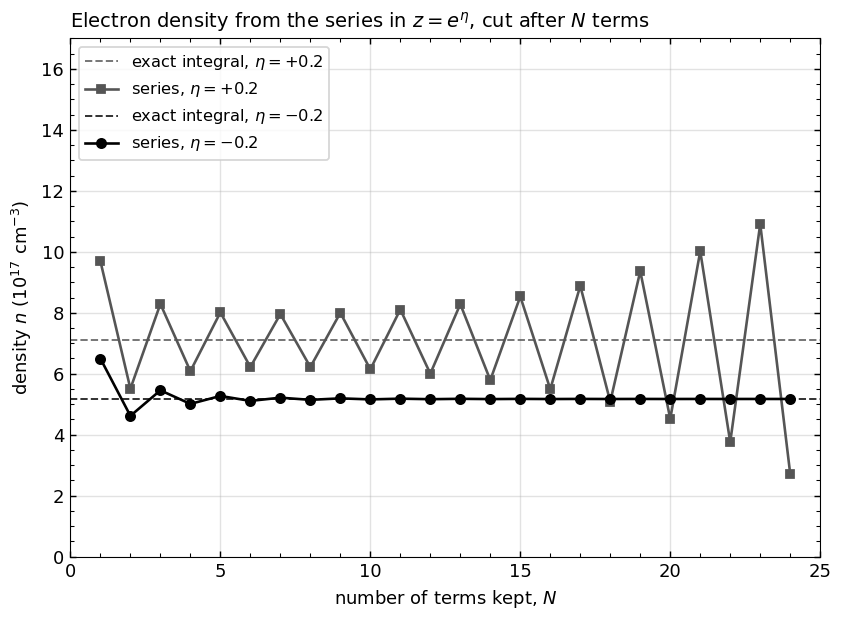

Hi Ilse,

For your density routine at 1% tolerance: use the series with N = 8 for η ≤ −0.2, and numerical quadrature above that. Don't raise N to reach positive η.

The plot shows why, for a parabolic band with m = 0.1 mₑ at 300 K. Here η is the Fermi level measured from the band edge in units of $k_BT$, and the series is

$$n = N_c\sum_{l=1}^{N}(-1)^{l+1}\frac{e^{l\eta}}{l^{3/2}},\qquad N_c = 7.936\times10^{17}\ \mathrm{cm^{-3}}.$$

**Black points, η = −0.2.** The terms alternate and shrink, so neighbouring sums bracket the exact value and the error is smaller than the first term you drop. The ninth term is 0.049 on the plot's scale, against a density of 5.17, so eight terms are safe. Further below the band edge the same N does better still. Closer to η = 0 it does worse, hence the switch at −0.2.

**Grey squares, η = +0.2.** Follow the zigzag to its waist. Each step is one term of the series, and two effects compete in its size: $l^{-3/2}$ shrinks it, $e^{l\eta}$ enlarges it. They balance near $l = 3/(2\eta)$; put in 0.2 and compare with where you found the waist. Every term you add beyond it makes the swing wider. Even at the waist, a plain cut-off misses the dashed line by about an eighth of the density.

The density itself does nothing unusual as η passes zero. The obstacle is at $e^{\eta} = -1$, which no real Fermi level reaches, but it limits the radius of convergence to $e^{\eta} = 1$ all the same. It also leaves its mark in the alternating signs, and that makes the damage partly repairable. The two sums at the waist are about 8.0 and 6.2; their mean is 7.1, which is where the dashed line runs. So if you ever need a quick value slightly above the band edge without quadrature, average that pair.

Do it at the waist, though. The last two squares, about 10.9 and 2.7, average to 6.8, already visibly low. And since the waist moves to smaller N as η grows, there are soon too few shrinking terms to work with. I'd keep the averaging as a hand check and leave quadrature in the code.

Best,
Tomasi